Scattering rate and photon budget for optical cycling in a molecule

I want two quantities for a molecule driven on an electronic transition: the rate R at which it emits photons spontaneously, and the mean number n̄ of photons it emits before it lands in a level that no laser addresses. I first find which levels take part, then solve the rate equations on those levels, and then add the loss.

1. Premises and conventions

P1 (levels). I assume a diatomic model molecule with a ²Σ⁺ ground state, a ²Π excited state with projection 1/2 of the electronic angular momentum on the axis, one nucleus of spin 1/2 and one of spin 0. Ground levels carry a vibrational number v and a rotational number N, and have parity (−1)^N. Adding the electron spin to N gives J, and adding the nuclear spin to J gives F. Primes mark the excited state. I take parity, N and J′ as good quantum numbers.

P2 (decay). The excited state decays to the ground electronic state by electric-dipole emission and has no other channel. Γ is its population decay rate. Each dipole matrix element factorises into an electronic dipole independent of bond length, a vibrational overlap and an angular factor (the Born–Oppenheimer and Condon approximations). In the emission rates I use one transition frequency ω_v for all lines that end in a given v.

P3 (light). The lasers are classical fields. Each driven ground sublevel j is coupled by one frequency component, of intensity I_j > 0, to the sublevels k of one excited level, which is the same for all lasers. These excited sublevels are degenerate. There is therefore one detuning Δ_j for each j, defined as the laser angular frequency in the molecule's frame minus the transition angular frequency. If a component drives several sublevels, its full intensity counts as I_j for each of them.

P4 (polarisation). I replace each excitation rate by its average over three orthogonal polarisations with equal weights.

P5 (coherences). I set to zero the coherences between different ground sublevels and between different excited sublevels. The optical coherences decay at Γ/2 and follow the populations adiabatically.

P6 (connection). Call j and k linked if k can decay to j. I assume that any driven sublevel can be reached from any other through a chain of links.

2. Closing the rotational cycle

The angular momentum J′ cannot be smaller than its projection on the axis, so the lowest rotational level of the excited state has J′ = 1/2. The two signs of the projection combine into two components of opposite parity. I choose the component of positive parity, with v′ = 0, as the excited level of P3.

The dipole operator is odd under inversion. A decay from a level of positive parity therefore ends in a level of negative parity, which by P1 has odd N.

The dipole operator is also a vector, and it does not act on the nuclear spin. The triangle rule then lets J′ = 1/2 decay to J = 1/2 or J = 3/2. Since J = N ± 1/2, the value J = 1/2 belongs to N = 0 or 1, and J = 3/2 belongs to N = 1 or 2. Angular momentum thus allows N = 0, 1 and 2.

The one value that meets both conditions is N = 1. A molecule excited from N = 1 to this level returns to N = 1, in whichever vibrational level it lands.

Next I count sublevels. The N = 1 level contains J = 1/2 with F = 0, 1 and J = 3/2 with F = 1, 2. That makes four hyperfine levels and 1 + 3 + 3 + 5 = 12 sublevels. The excited level has F′ = 0, 1 and so 1 + 3 = 4 sublevels. If the lasers address N = 1 in the m vibrational levels v = 0, …, m − 1, the numbers of ground and excited sublevels in the cycle are

n_g = 12m,  n_e = 4.  (1)

I call the laser on v = 0 the main laser and the others repumpers.

3. Vibrational branching

Let b_jk be the probability that a decay of k ends in j, and let d_jk be the dipole matrix element, a vector. The Einstein coefficient for a transition of angular frequency ω is

Γ b_jk = ω³ |d_jk|² / (3π ε₀ ħ c³).  (2)

By P2, |d_jk|² is proportional to the squared vibrational overlap f_v, the Franck–Condon factor, times a squared angular factor. I sum the latter over all final sublevels of one v. This sum is the expectation value of a rotational scalar that does not act on the nuclear spin, so it has the same value for every sublevel of J′ = 1/2. It does not depend on v either. The probability of decay into v is therefore the same for all k:

B_v = f_v ω_v³ / Σ_u f_u ω_u³,  (3)

where u runs over the ground vibrational levels below the excited level. The probability r that a decay ends in a driven level, and the leak probability ℓ, are

r = Σ_j b_jk = B_0 + … + B_(m−1),  ℓ = 1 − r.  (4)

From here on, sums over j cover the n_g driven sublevels. The sum r includes the main band as well as the repumped ones.

To have definite values of f_v, I assume that both electronic states are harmonic wells of the same frequency ω_vib, with minima a distance a apart in units of the oscillator length. In those units the ground-state wavefunctions are H_v(x) exp(−x²/2)/(2^v v! √π)^(1/2), with H_v the Hermite polynomials. The v′ = 0 wavefunction is exp[−(x − a)²/2]/π^(1/4). I use the generating function Σ_v H_v(x) z^v/v! = exp(2xz − z²) and complete the square:

∫ exp(2xz − z²) exp[−x²/2 − (x − a)²/2] dx = √π exp(−a²/4) exp(az).

Comparing powers of z shows that the integral with H_v(x) in place of the generating function is √π exp(−a²/4) a^v. The overlap is then a^v exp(−a²/4)/(2^v v!)^(1/2). With S = a²/2,

f_v = exp(−S) S^v/v!,  ω_v = ω_0 − v ω_vib.  (5)

The results of sections 4 to 7 need (4) but do not depend on the particular form (5).

4. The excitation rate on one link

Take one pair j, k with populations p_j and p_k, driven by a field of amplitude E₀ and unit polarisation vector e. I choose the phases so that the Rabi frequency Ω = |e·d_jk| E₀/ħ is real. In the rotating-wave approximation, and in the frame rotating with the laser, the Hamiltonian of the pair is

H = −ħΔ_j |k⟩⟨k| + (ħΩ/2)(|k⟩⟨j| + |j⟩⟨k|).

Other links would enter the equation for the optical coherence ρ_kj through coherences among ground or among excited sublevels, and P5 removes those. The commutator with H and the damping give

dρ_kj/dt = (iΔ_j − Γ/2) ρ_kj − i(Ω/2)(p_j − p_k).

By P5 I set the left side to zero and obtain

ρ_kj = −i(Ω/2)(p_j − p_k)/(Γ/2 − iΔ_j).

The same commutator gives the population that the light transfers from j to k per unit time as −Ω Im ρ_kj. Inserting ρ_kj turns this into W_jk (p_j − p_k), with

W_jk = (Ω²/Γ)/(1 + 4Δ_j²/Γ²).  (6)

Absorption and stimulated emission thus share the one rate W_jk.

Now I express Ω² through the intensity. The average of P4 replaces |e·d_jk|² by |d_jk|²/3. The intensity is I_j = ε₀ c E₀²/2, and (2) supplies |d_jk|². Together these give

Ω² = 2 I_j |d_jk|²/(3 ε₀ c ħ²) = 2π c² Γ b_jk I_j/(ħω³).

With λ_j = 2πc/ω the transition wavelength and h = 2πħ, I define the saturation intensity and saturation parameter as

I_sat,j = ħω³Γ/(4πc²) = π h c Γ/λ_j³,  s_j = I_j/I_sat,j.  (7)

This convention contains the polarisation average: I_sat,j is three times the value π h c Γ/(3λ_j³) that the same steps give for a closed two-level transition with the polarisation along its dipole. Now Ω² = Γ² b_jk s_j/2, and (6) becomes

W_jk = Γ b_jk w_j,  w_j = s_j/[2(1 + 4Δ_j²/Γ²)].  (8)

The excitation rate on a link is proportional to the spontaneous rate Γ b_jk on the same link, and the ratio w_j does not depend on k. The solution below rests on this property.

5. The rate equations and their stationary state

The net upward flow on a link is absorption minus stimulated emission minus spontaneous emission:

Φ_jk = W_jk (p_j − p_k) − Γ b_jk p_k = Γ b_jk [w_j p_j − (1 + w_j) p_k].  (9)

By (4), the spontaneous terms in these flows account for the part rΓ of the decay rate of each excited sublevel. The remaining part ℓΓ leaves the cycle. The rate equations are therefore

dp_j/dt = −Σ_k Φ_jk,
dp_k/dt = Σ_j Φ_jk − ℓΓ p_k.  (10)

I first take a closed cycle, ℓ = 0, and look for populations q that make every flow vanish separately. By (9) this requires q_j = (1 + 1/w_j) q_k on each link. The factor does not involve k, so I can satisfy all links at once by giving every excited sublevel the same population 1/D:

q_k = 1/D,  q_j = (1 + 1/w_j)/D.  (11)

The populations must add to one, which fixes

D = n_e + Σ_j (1 + 1/w_j) = n_g + n_e + 2 Σ_j (1 + 4Δ_j²/Γ²)/s_j.  (12)

It remains to show that the molecule reaches this state. Let the index i run over all sublevels in the cycle. For any solution of (10), with any ℓ, I write p_i = q_i y_i and define Q = Σ_i q_i y_i². The flow (9) becomes

Φ_jk = K_jk (y_j − y_k),  K_jk = Γ b_jk (1 + w_j)/D,

and K_jk is positive on every link. In dQ/dt = 2 Σ_i y_i dp_i/dt each flow appears twice, once with −y_j and once with +y_k. Hence

dQ/dt = −2 Σ_jk K_jk (y_j − y_k)² − 2ℓΓ Σ_k q_k y_k².  (13)

For ℓ = 0 I apply (13) to the difference between a normalised solution and q. This difference obeys the same linear equations and has Σ_i q_i y_i = 0. If the right side of (13) vanishes, y is equal at the two ends of every link, so by P6 it is the same everywhere, and the zero sum forces it to be zero. The right side is thus a negative definite quadratic form on a space of finite dimension, and Q decays exponentially. Every initial distribution relaxes to (11).

6. The scattering rate and its upper bound

Each excited sublevel emits spontaneously at the rate Γ, so R = Γ Σ_k q_k = Γ n_e/D. With (12),

R = Γ n_e / [(n_g + n_e) + 2 Σ_j (1 + 4Δ_j²/Γ²)/s_j].  (14)

The branching ratios have dropped out. By (8), a weak link fills its ground sublevel slowly but also empties it slowly, in the same proportion. A rarely visited sublevel therefore adds as much to D as a frequently visited one with the same s_j and Δ_j. If any one s_j tends to zero, its term in D grows without limit, the population collects in that sublevel, and R tends to zero.

Every term of the sum in (14) is positive, so under P1 to P6

R < R_max = Γ n_e/(n_g + n_e).  (15)

R approaches R_max when all w_j become large, and (11) then gives every sublevel the same population. With the counts (1),

R_max = Γ/(3m + 1),  (16)

which is Γ/4, Γ/7 and Γ/10 for one, two and three driven vibrational levels.

If all sublevels have the same s and Δ, the sum in (14) has n_g equal terms. Dividing numerator and denominator by n_g + n_e gives

R = R_max s_eff/(1 + s_eff + 4Δ²/Γ²),  s_eff = s (n_g + n_e)/(2n_g).  (17)

The line is then a Lorentzian in Δ with full width Γ(1 + s_eff)^(1/2) at half maximum. On resonance it reaches half of R_max at s = 2n_g/(n_g + n_e).

7. The photon budget and the cycling time

Now I let ℓ > 0. The numbers q_i of (11) still make every flow vanish, so (13) still holds. Its right side is zero if y is the same everywhere and also zero on the excited sublevels, and is negative otherwise. The form is negative definite, so all populations in the cycle decay exponentially. The molecule leaves the cycle with probability one, and the time integrals of the populations converge.

By (4), each spontaneous emission returns the molecule to the cycle with probability r, whichever excited sublevel it came from. The probability of still being in the cycle after n emissions is therefore r^n. I count the last photon, the one emitted on the way out, as part of the budget. A total of n photons then means n − 1 returns followed by one loss, which has probability r^(n−1)(1 − r). Differentiating the geometric series Σ r^n = 1/(1 − r) gives Σ n r^(n−1) = 1/(1 − r)², so

n̄ = 1/(1 − r) = 1/[1 − (B_0 + … + B_(m−1))] = 1/ℓ.  (18)

A second derivative gives the mean of n(n − 1) as 2r/(1 − r)². The variance is then r/(1 − r)², and the standard deviation is n̄√r.

The rate equations give the same mean. Let P = Σ_i p_i be the probability of being in the cycle. When I add all the equations (10), the flows cancel and leave

dP/dt = −ℓΓ Σ_k p_k.

P falls from 1 to 0, so the integral of the emission rate Γ Σ_k p_k over all time is 1/ℓ. The budget depends on which levels are driven, and not on the intensities or detunings.

To find how long the budget lasts, I start the clock with the molecule excited, each excited sublevel having probability 1/n_e. Let T_i be the integral of p_i over all time, which is the mean time spent in sublevel i. Since P(t) is the survival probability, the mean time to loss is T = ∫ P dt = Σ_i T_i. Integrating (10) from zero to infinity gives

0 = Σ_k Γ b_jk [w_j T_j − (1 + w_j) T_k],
−1/n_e = Σ_j Γ b_jk [w_j T_j − (1 + w_j) T_k] − ℓΓ T_k.

These linear equations have a unique solution, because all solutions of (10) decay and so its matrix has no zero eigenvalue. I try T_i = T q_i. Every square bracket vanishes by (11), which satisfies the first set. The second set reduces to ℓΓT/D = 1/n_e for each k. Thus T = D/(ℓΓ n_e), or

T = n̄/R = 1/(ℓR),  (19)

with R given by (14). I have made no expansion in ℓ. For a leaky cycle with this initial state, (14) is the mean photon number divided by the mean cycling time, and q_i is the share of that time spent in sublevel i.

Driving one more vibrational level through the same excited level has two effects. It removes that level's B_v from ℓ, which raises n̄. It also adds 12 positive terms to the sum over j in D, which lowers R. By (19), both changes lengthen T.

8. Illustration: a model of a SrF magneto-optical trap

I take the main transition at λ_0 = 663 nm and a molecular mass M = 107 amu. The level scheme is the assumed one of P1. I also assume an excited-state lifetime 1/Γ = 25 ns, a vibrational wavenumber ω_vib/(2πc) = 500 cm⁻¹ and a displacement parameter S = 0.02. The results below belong to this model and are not measured properties of SrF.

The decay rate is Γ = 4.00 × 10⁷ s⁻¹, so Γ/2π = 6.37 MHz. Equation (5) puts the repumping transitions from v = 1 and v = 2 at 686 nm and 710 nm. The sum in (3) runs up to v = 30, the last level with ω_v > 0, and gives

B_0 = 0.9821,  B_1 = 0.0178,  B_2 = 1.60 × 10⁻⁴.

From (7), the saturation intensities for v = 0, 1 and 2 are 85.7, 77.4 and 69.7 W/m².

I give each of the four hyperfine levels of each driven v its own frequency component, with an intensity of 200 W/m² summed over the trap beams. The saturation parameters are then 2.33, 2.58 and 2.87. I set the Doppler and Zeeman shifts to zero, to represent a slow molecule at the trap centre, and keep P4 to P6. The main components have Δ = −Γ, and the repumpers are on resonance.

The 12 sublevels of one v contribute 24(1 + 4Δ²/Γ²)/s to the last term of (12). This is 51.4 for v = 0, 9.29 for v = 1 and 8.37 for v = 2. Equations (14), (16), (18) and (19) give the following.

Main laser alone (m = 1, n_g = 12):
D = 67.4, R = 2.37 × 10⁶ s⁻¹, R_max = 1.00 × 10⁷ s⁻¹,
ℓ = 0.0179, n̄ = 55.8, T = 0.0235 ms.

One repumper (m = 2, n_g = 24):
D = 88.7, R = 1.80 × 10⁶ s⁻¹, R_max = 5.71 × 10⁶ s⁻¹,
ℓ = 1.61 × 10⁻⁴, n̄ = 6220, T = 3.45 ms.

Two repumpers (m = 3, n_g = 36):
D = 109, R = 1.47 × 10⁶ s⁻¹, R_max = 4.00 × 10⁶ s⁻¹,
ℓ = 9.61 × 10⁻⁷, n̄ = 1.04 × 10⁶, T = 709 ms.

With two repumpers, (11) shows that the molecule spends 3.67 % of its cycling time in the excited level. It spends 18.7 % in v = 2, although that level receives just 0.0160 % of the decays.

The scattering rate grows in proportion to the intensity in weak light and then levels off towards R_max, and each added repumper lowers it at every intensity. The curves show (14) against the common intensity of the frequency components, with Δ = −Γ for the main laser and the repumpers on resonance, and the horizontal lines are the bounds (16). At the 200 W/m² used above, R is 23.7 % of its bound with the main laser alone and 36.7 % with two repumpers.

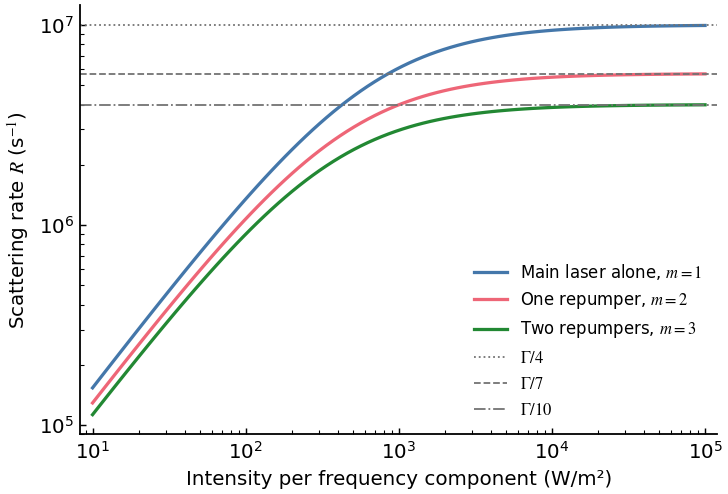

One photon of the main laser changes the velocity by h/(Mλ_0) = 5.62 mm/s, so 10000 such recoils in one direction add up to 56.2 m/s. The probability r^n of remaining in the cycle after that many emissions is 0.200 with one repumper and 0.990 with two.

Going from the main laser alone to two repumpers lowers the scattering rate to 61.8 % of its value and multiplies the photon budget by 1.86 × 10⁴. The model molecule then scatters on average 1.04 × 10⁶ photons at 1.47 × 10⁶ s⁻¹, and stays in the cycle for a mean time of 0.709 s.